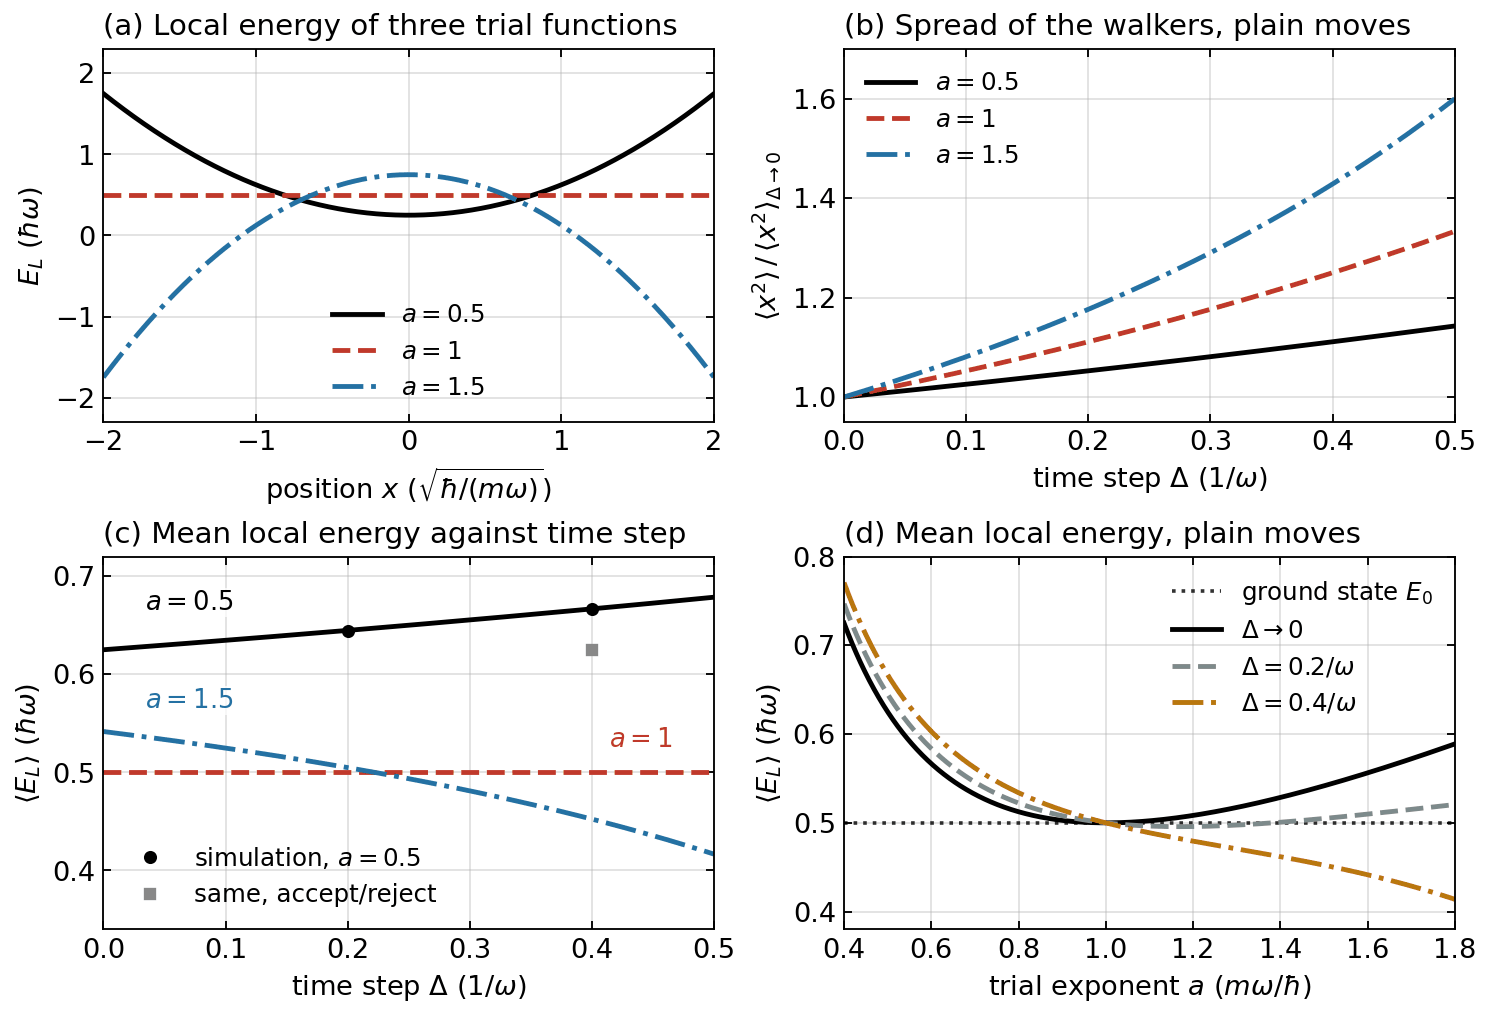

Unweighted walkers drift and diffuse in a harmonic oscillator, guided by $\psi_T\propto e^{-ax^2/2}$. Plain moves are always accepted.

**1. All three clouds in (b) widen with $\Delta$. Why do the black and blue energies in (c) part ways?**

A wider cloud samples more of the flanks in (a), where the two local energies bend in opposite directions.

**2. The red energy in (c) is flat. Is the sampling converged in $\Delta$?**

No. Read the red curve in (b) at the largest step: the mean potential energy, $\langle x^2\rangle/2$, is too large by that factor. A constant $E_L$ cannot register the error.

**3. Blue drops below the ground-state energy, 0.5. Does this violate the variational principle?**

No. The bound protects averages over $\psi_T^2$, and these walkers have left that density. For $a=1.5$, $\langle E_L\rangle=0.75-0.625\langle x^2\rangle$, which equals 0.5 at $\langle x^2\rangle=0.4$. The correct spread is $1/(2a)=1/3$, so a ratio of 1.2 suffices. Find it on blue in (b); the same $\Delta$ marks the crossing in (c).

**4. Could you optimise $a$ by minimising the energy at $\Delta=0.4/\omega$?**

Follow orange in (d) past the exact $a=1$: the search would be rewarded for a worse trial function. An accept/reject step that restores $\psi_T^2$ also restores the bound.